## Debye–Waller loss from uncorrelated line placement errors

Independent Gaussian placement errors of standard deviation $\sigma$ multiply the coherent intensity of a line grating by $e^{-q^2\sigma^2}$, leave the shape of its Bragg peaks unchanged in the limit of many lines, and add a diffuse intensity proportional to $1-e^{-q^2\sigma^2}$. The derivation below also shows in what sense the diffuse term carries the intensity that the peaks lose.

### Premises and conventions

1. The grating has $N$ identical, parallel, straight lines, numbered $j=0,\dots,N-1$, with mean pitch $d$ along $x$. Line $j$ is centred at $x_j=jd+u_j$ and is displaced as a rigid whole.
2. The displacements $u_j$ are statistically independent and Gaussian, with mean zero and standard deviation $\sigma$. The mean positions $jd$ are free of error.
3. Scattering is kinematic: each line scatters the undisturbed incident wave once, and the waves from all $N$ lines add coherently.
4. The scattering vector has the single component $q$ along $x$. It is an angular wavenumber, so that Bragg order $m$ lies at $q_m=2\pi m/d$.
5. The density contrast of one line, projected onto $x$, is a real function $\rho(x)$ that vanishes outside an interval of width $w<d$. Where displaced lines overlap, the model adds their densities.

Angle brackets denote the average over the displacements. Intensities are written as $I=|A|^2$, with constant prefactors omitted.

### Amplitude and intensity before averaging

The amplitude of one line centred at the origin is

$$f(q)=\int_{-\infty}^{\infty}\rho(x)\,e^{-iqx}\,dx .$$

Shifting a line by $x_j$ multiplies its amplitude by $e^{-iqx_j}$. The grating therefore scatters with

$$A(q)=f(q)\sum_{j=0}^{N-1}e^{-iq(jd+u_j)},$$

and its intensity is the double sum

$$|A(q)|^2=|f(q)|^2\sum_{j,l}e^{-iq(j-l)d}\,e^{-iq(u_j-u_l)} .$$

The displacements enter through the last factor alone, so this is the factor to average.

### Average of the phase factors

For one displacement,

$$\langle e^{-iqu}\rangle=\frac{1}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-u^2/(2\sigma^2)-iqu}\,du .$$

Completing the square gives

$$-\frac{u^2}{2\sigma^2}-iqu=-\frac{(u+iq\sigma^2)^2}{2\sigma^2}-\frac{q^2\sigma^2}{2}.$$

The integrand is analytic and decays at both ends of the strip between the real axis and the shifted line, so the contour may be moved back to the real axis. The remaining Gaussian integral equals $\sqrt{2\pi}\,\sigma$, and

$$\langle e^{-iqu}\rangle=e^{-q^2\sigma^2/2}.$$

Two cases occur in the double sum:

- For $j=l$ the displacements cancel, and the factor is 1.
- For $j\neq l$ independence turns the average into a product: $\langle e^{-iqu_j}\rangle\langle e^{iqu_l}\rangle=e^{-q^2\sigma^2/2}\,e^{-q^2\sigma^2/2}=e^{-q^2\sigma^2}$.

Write $D(q)=e^{-q^2\sigma^2}$ for this intensity factor. The amplitude factor is its square root.

### Separation into coherent and diffuse parts

The averaged intensity is

$$\langle I(q)\rangle=|f(q)|^2\Big[N+D(q)\sum_{j\neq l}e^{-iq(j-l)d}\Big].$$

The restricted sum equals the full double sum minus its $N$ diagonal terms:

$$\sum_{j\neq l}e^{-iq(j-l)d}=|L(q)|^2-N,\qquad L(q)=\sum_{j=0}^{N-1}e^{-iqjd}.$$

Summing the geometric series gives

$$|L(q)|^2=\left|\frac{1-e^{-iqNd}}{1-e^{-iqd}}\right|^2=\frac{\sin^2(Nqd/2)}{\sin^2(qd/2)},$$

with the limiting value $N^2$ at $q=q_m$. Substitution yields the result:

$$\boxed{\langle I(q)\rangle=|f(q)|^2\left[e^{-q^2\sigma^2}\,\frac{\sin^2(Nqd/2)}{\sin^2(qd/2)}+N\left(1-e^{-q^2\sigma^2}\right)\right]}$$

The two terms have a direct statistical meaning. The mean amplitude is $\langle A\rangle=f\,e^{-q^2\sigma^2/2}L$, so the first term is $|\langle A\rangle|^2$. The second is then the variance $\langle|A|^2\rangle-|\langle A\rangle|^2$. It grows in proportion to $N$, whereas the first term grows as $N^2$ at a Bragg position. At the centre of order $m$, where $f(q_m)\neq0$, the ratio of coherent to diffuse intensity is

$$\frac{N\,D(q_m)}{1-D(q_m)} .$$

### Peak shape in the limit of many lines

The natural scale of a peak is $1/(Nd)$. Set $q=q_m+\xi/(Nd)$ with fixed $\xi$. Because $m$ and $N$ are integers, the terms $\pi mN$ and $\pi m$ drop out of the squared sines, and

$$\frac{D(q)\,|L(q)|^2}{N^2}=D\!\left(q_m+\frac{\xi}{Nd}\right)\frac{\sin^2(\xi/2)}{N^2\sin^2\!\big(\xi/(2N)\big)}
\;\longrightarrow\; e^{-q_m^2\sigma^2}\left(\frac{\sin(\xi/2)}{\xi/2}\right)^2$$

as $N\to\infty$. The function of $\xi$ is the one obtained for $\sigma=0$. Disorder changes its prefactor and leaves its width unchanged. At finite $N$ the zeros of $|L|^2$ that bound each peak also stay in place, since $D(q)$ is positive and finite.

### Where the lost intensity goes

Define the autocorrelation of the line profile,

$$C(s)=\int_{-\infty}^{\infty}\rho(x)\,\rho(x+s)\,dx .$$

It vanishes for $|s|\ge w$, and the Cauchy–Schwarz inequality gives $|C(s)|\le C(0)$. Inserting the definition of $f$ and using $\int e^{-iqy}dq=2\pi\delta(y)$ gives

$$\int_{-\infty}^{\infty}|f(q)|^2e^{-iqs}\,dq=2\pi\,C(s).$$

For the perfect grating the integrated intensity is $T_0=2\pi\sum_{j,l}C((j-l)d)=2\pi N\,C(0)$, because $w<d$ removes all terms with $j\neq l$. With disorder it becomes

$$T=T_0+2\pi\sum_{j\neq l}\big\langle C\big((j-l)d+u_j-u_l\big)\big\rangle .$$

Let the integrated loss of the coherent term and the integrated diffuse term be

$$P_{\rm lost}=\int|f|^2(1-D)\,|L|^2\,dq,\qquad P_{\rm diff}=N\int|f|^2(1-D)\,dq .$$

The boxed result gives $T=T_0-P_{\rm lost}+P_{\rm diff}$. Hence $P_{\rm diff}-P_{\rm lost}$ equals the sum over $j\neq l$ above, which receives contributions from overlapping lines alone.

This sum can be bounded. The difference $v=u_j-u_l$ is Gaussian with variance $2\sigma^2$. Two lines can overlap if $v$ closes a gap of at least $d-w$ in one direction, which has probability at most $\tfrac12\,\mathrm{erfc}\big((d-w)/(2\sigma)\big)$. There are $N(N-1)$ ordered pairs, so

$$\frac{|P_{\rm diff}-P_{\rm lost}|}{T_0}\le\frac{N-1}{2}\,\mathrm{erfc}\!\left(\frac{d-w}{2\sigma}\right).$$

Up to this overlap term, the integrated diffuse intensity equals the integrated loss of the Bragg peaks.

The amount transferred follows from the same autocorrelation. Since $D(q)=\langle e^{-iqv}\rangle$, one has $P_{\rm diff}/T_0=1-\langle C(v)\rangle/C(0)$. For a line of constant projected density and width $w$, $C(s)/C(0)=1-|s|/w$ for $|s|<w$ and zero otherwise. Therefore

$$\frac{P_{\rm diff}}{T_0}=\frac{\langle\min(|v|,w)\rangle}{w}=\frac1w\int_0^w\mathrm{erfc}\!\left(\frac{t}{2\sigma}\right)dt ,$$

where the last step integrates the probability that $|v|$ exceeds $t$. Integration by parts gives

$$\frac{P_{\rm diff}}{T_0}=\mathrm{erfc}\!\left(\frac{w}{2\sigma}\right)+\frac{2\sigma}{\sqrt{\pi}\,w}\left(1-e^{-w^2/(4\sigma^2)}\right).$$

### Numerical illustration: resist lines

Consider a model grating of extreme-ultraviolet resist lines with pitch $d=$ 32 nm and placement error $\sigma=$ 1 nm. The number of coherently illuminated lines, $N=$ 100, and the line width, $w=$ 14 nm, are assumed, as is a constant projected density across each line. At the Bragg positions,

$$D(q_m)=\exp\!\left[-\left(\frac{2\pi m\sigma}{d}\right)^2\right].$$

| Order $m$ | $q_m$ (nm$^{-1}$) | Retained factor $D$ | Diffuse factor $1-D$ | Coherent/diffuse ratio at peak centre |
|---|---|---|---|---|
| 1 | 0.196 | 0.962 | 0.0378 | 2540 |
| 2 | 0.393 | 0.857 | 0.143 | 600 |
| 3 | 0.589 | 0.707 | 0.293 | 241 |
| 4 | 0.785 | 0.540 | 0.460 | 117 |
| 5 | 0.982 | 0.381 | 0.619 | 61.7 |

The retained factor reaches $1/e$ at $q=1/\sigma$, which corresponds to $m=d/(2\pi\sigma)=$ 5.09, between the fifth and sixth orders.

The fifth-order peak of a perfect grating is compared here with that of a grating with placement errors $\sigma=$ 1 nm, both with pitch $d=$ 32 nm and, to make the side maxima visible, only $N=8$ lines. The intensity at the peak centre, divided by $N|f|^2$, falls from 8 to 3.67, of which 0.619 is diffuse. The curve with placement errors touches the diffuse part exactly where the perfect grating has its zeros, so the peak is lowered but not broadened.

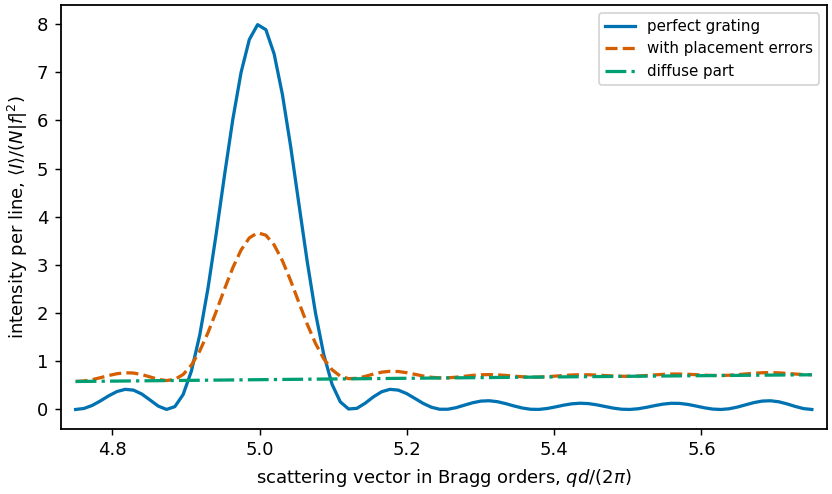

Integrated over all $q$, including the zeroth order, the diffuse term carries a fraction 0.0806 of the total intensity $T_0$. The bound on the imbalance between loss and diffuse gain is 2.05 × 10⁻³⁵ of $T_0$, less than one millionth of the transferred fraction. In this model the intensity missing from the Bragg peaks is thus found in the diffuse term.